# Fowler–Nordheim exponent for a coaxial tunnel oxide: which line is wrong?

## Question

I want the tunnelling exponent for electron injection from a silicon nanowire into the charge-trap layer of a cylindrical gate-all-around memory cell. The wire has radius $R$ = 5 nm, and the field at its surface has magnitude $E$ = 12 MV/cm, directed so that electrons are driven outward. The tunnel oxide has thickness $d$ = 2.5 nm and is surrounded by the trap layer.

For the model I assume:

- a barrier $\varphi$ = 3.1 eV, measured at $r=R$ from the electron energy up to the conduction edge of the oxide;
- an isotropic oxide mass $m$ = 0.5 $m_e$;
- a conduction edge that drops by $\Delta$ = 1.0 eV on passing from the oxide into the trap layer;
- no charge in the oxide or the trap layer, and a uniform permittivity in each.

The electron has zero angular momentum and no momentum along the wire. Here $q>0$ is the elementary charge, energies are measured from the electron energy, and $B$ is defined by a transmission factor $e^{-B}$.

**The following attempt is wrong. Which line breaks it?**

**Line 1.** Gauss's law gives the field magnitude $ER/r$ in the oxide, so the conduction edge is

$$V(r)=\varphi-qER\ln\frac{r}{R}.$$

**Line 2.** This vanishes at $r_t=Re^{\beta}$, with $\beta=\varphi/(qER)$. Hence

$$B=\frac{2}{\hbar}\int_R^{r_t}\sqrt{2mV(r)}\,dr .$$

**Line 3.** Expanding the integral in $\beta$ gives

$$B=B_0\left[1+\frac25\beta+\frac{4}{35}\beta^2+\dots\right],\qquad B_0=\frac{4\sqrt{2m}\,\varphi^{3/2}}{3\hbar qE}.$$

**Line 4.** With $\beta$ = 0.517, the whole series gives $B$ = 27.3.

## Answer

Line 2 is the faulty one. Its upper limit lies outside the tunnel oxide, so the integral includes a stretch of barrier that the cell doesn't contain. The expansion in Line 3 is a correct evaluation of that integral, but the integral belongs to a thicker oxide.

### The symptom

The result of Line 3 contains no $d$. Now compare two lengths:

- The attempt's exit point lies $R(e^{\beta}-1)$ = 3.38 nm from the wire surface.
- The oxide ends 2.5 nm from the wire surface.

The supposed path through the oxide is longer than the oxide is thick. At the outer face of the oxide, its conduction edge is still above the electron energy by

$$\varphi_d=\varphi-qER\ln\left(1+\frac dR\right),$$

which is 0.667 eV. Making the oxide slightly thicker would therefore add forbidden path, and the exponent would have to grow at the rate

$$\frac{dB}{dd}=\frac{2\sqrt{2m\varphi_d}}{\hbar}.$$

In this model the rate is 5.92 per nanometre. The attempt gives zero.

### The faulty line

The potential of Line 1 holds for $R\le r\le R+d$. Line 2 continues it to $r_t$ without checking that $r_t\le R+d$.

Just beyond the oxide, the conduction edge of the trap layer lies at $\varphi_d-\Delta$, which is −0.333 eV. It is negative, so the electron is already in an allowed region. Without charge in the layers, the product of permittivity, field and radius is the same on both sides of the interface. The field in the trap layer thus keeps its direction, and the edge falls further with increasing $r$. The forbidden path for entry into the trap layer ends at $R+d$.

The upper limit must therefore be

$$r_{\rm exit}=\min\left(Re^{\beta},\,R+d\right).$$

This rule uses the premise $\varphi_d<\Delta$ whenever the second entry is the smaller one.

### The mended derivation

**Radial equation.** For zero angular momentum, the wave function $\psi$ in the oxide obeys

$$\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{2mV(r)}{\hbar^2}\psi .$$

Setting $\chi=\sqrt r\,\psi$ turns this into

$$\chi''=\left[\frac{2mV(r)}{\hbar^2}-\frac{1}{4r^2}\right]\chi .$$

The term $-1/(4r^2)$ is the centrifugal term that remains at zero angular momentum. I neglect it, as Line 2 does. The leading WKB exponent is then

$$B=\frac2\hbar\int_R^{r_{\rm exit}}\sqrt{2mV(r)}\,dr .$$

**Logarithmic coordinate.** Put $r=Re^u$. Then $V=qER(\beta-u)$ and $dr=Re^u\,du$, so

$$B=\frac{2R\sqrt{2mqER}}{\hbar}\int_0^{u_{\rm exit}}\sqrt{\beta-u}\;e^u\,du,$$

$$u_{\rm exit}=\min(\beta,\lambda),\qquad \lambda=\ln\left(1+\frac dR\right).$$

**Case 1: the exit lies in the oxide, $\beta\le\lambda$.** Expand $e^u$ and integrate term by term:

$$\int_0^\beta\sqrt{\beta-u}\,\frac{u^n}{n!}\,du=\frac{\Gamma(3/2)}{\Gamma(n+5/2)}\,\beta^{\,n+3/2}.$$

The $n=0$ term is $\frac23\beta^{3/2}$. Multiplied by the prefactor, it gives the planar exponent $B_0$. Dividing the other terms by it yields

$$B=B_0F(\beta),\qquad F(x)=\sum_{n=0}^{\infty}\frac{\Gamma(5/2)}{\Gamma(n+5/2)}x^n=1+\frac25x+\frac4{35}x^2+\dots$$

This is the result of Line 3, now with its condition $\beta\le\lambda$ attached.

**Case 2: the exit would lie beyond the oxide, $\beta>\lambda$.** The integral stops at $\lambda$. Write it as the full integral minus the part that isn't there:

$$\int_0^\lambda=\int_0^\beta-\int_\lambda^\beta .$$

In the last integral put $u=\lambda+v$ and define

$$\delta=\beta-\lambda=\frac{\varphi_d}{qER}.$$

Since $e^\lambda=1+d/R$,

$$\int_\lambda^\beta\sqrt{\beta-u}\;e^u\,du=\left(1+\frac dR\right)\int_0^\delta\sqrt{\delta-v}\;e^v\,dv=\left(1+\frac dR\right)\frac23\delta^{3/2}F(\delta).$$

The mended exponent is

$$\boxed{B=B_0\left[F(\beta)-\left(1+\frac dR\right)\left(\frac\delta\beta\right)^{3/2}F(\delta)\right],\qquad \beta>\lambda .}$$

The subtracted term is itself a coaxial Fowler–Nordheim exponent. It belongs to an imaginary continuation of the oxide that starts at radius $R+d$, with barrier $\varphi_d$ and surface field $ER/(R+d)$.

Three limits check the formula:

- For $d\to0$ in a cell with $\Delta>\varphi$, where the premise $\varphi_d<\Delta$ holds at every $d>0$, $\delta\to\beta$ and $B\to0$: the forbidden path shrinks to nothing.
- For $\delta\to0$, the subtraction vanishes and Case 2 joins Case 1.
- For $R\to\infty$ at fixed $d$ and $E$, $F\to1$ and $\delta/\beta\to1-qEd/\varphi$. The result becomes $B_0[1-(1-qEd/\varphi)^{3/2}]$, the exponent of a planar trapezoidal barrier when $qEd<\varphi$.

### The size of the error

For the stated cell, $\lambda$ = 0.405 and $\delta$ = 0.111. The model gives:

| Expression | $B$ | $e^{-B}$ |
|---|---:|---:|
| Planar triangular barrier, $B_0$ | 22.0 | 2.88 × 10⁻¹⁰ |
| $B_0(1+2\beta/5)$, exit not checked | 26.5 | 3.07 × 10⁻¹² |
| $B_0F(\beta)$, exit not checked (the attempt) | 27.3 | 1.44 × 10⁻¹² |
| Mended coaxial exponent | 23.8 | 4.50 × 10⁻¹¹ |

The attempt's exponent is too large by 3.44, which is 14.4 percent of the mended value. The error enters the transmission exponentially: the attempt makes $e^{-B}$ too small by a factor of 31.2.

Stopping the series at the $2/5$ term doesn't repair this. It lowers the number, but leaves it above the mended exponent, because the upper limit is still wrong.

The mended exponent is compared with the attempt's as the oxide thickness $d$ varies, with $R$ = 5 nm, $E$ = 12 MV/cm, $\varphi$ = 3.1 eV, $m$ = 0.5 $m_e$ and $\Delta$ = 1.0 eV held fixed; every thickness shown satisfies $\varphi_d<\Delta$. The mended exponent rises with $d$ until it meets the attempt's constant value at $d=R(e^\beta-1)$ = 3.38 nm. For thicker oxides the two coincide.

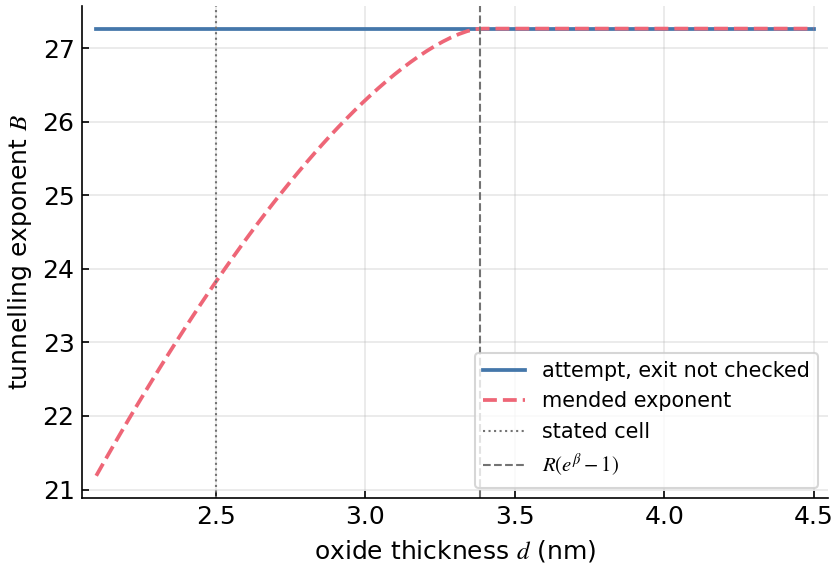

### When the $2/5$ formula may be used

For outward tunnelling, the condition for Case 1 can be written as a minimum thickness or a minimum surface field:

$$d\ge R(e^\beta-1),\qquad E\ge\frac{\varphi}{qR\ln(1+d/R)} .$$

With the other parameters held fixed, these are 3.38 nm and 15.3 MV/cm.

The planar exit distance $\varphi/(qE)=R\beta$ is not a substitute for this check. Here it is 2.58 nm. Since $e^\beta-1>\beta$ for $\beta>0$, an oxide with a thickness between the two distances passes the planar check and fails the coaxial one.

For inward tunnelling, let $R$ and $E$ denote the radius and field magnitude at the outer, injecting surface. The field now grows along the path. Setting $r=Re^{-u}$ replaces $e^u$ by $e^{-u}$ in the integral, and

$$B=B_0F(-\beta)=B_0\left[1-\frac25\beta+\frac4{35}\beta^2-\dots\right].$$

The first-order correction changes sign. The exit condition changes too: $Re^{-\beta}\ge R-d$, with $d<R$. For the same values of $R$, $E$, $\varphi$ and $d$, the inward exit distance is $R(1-e^{-\beta})$ = 2.02 nm. That fits inside the oxide, whereas the outward exit doesn't. The check therefore has to be made with the potential for the actual direction of injection.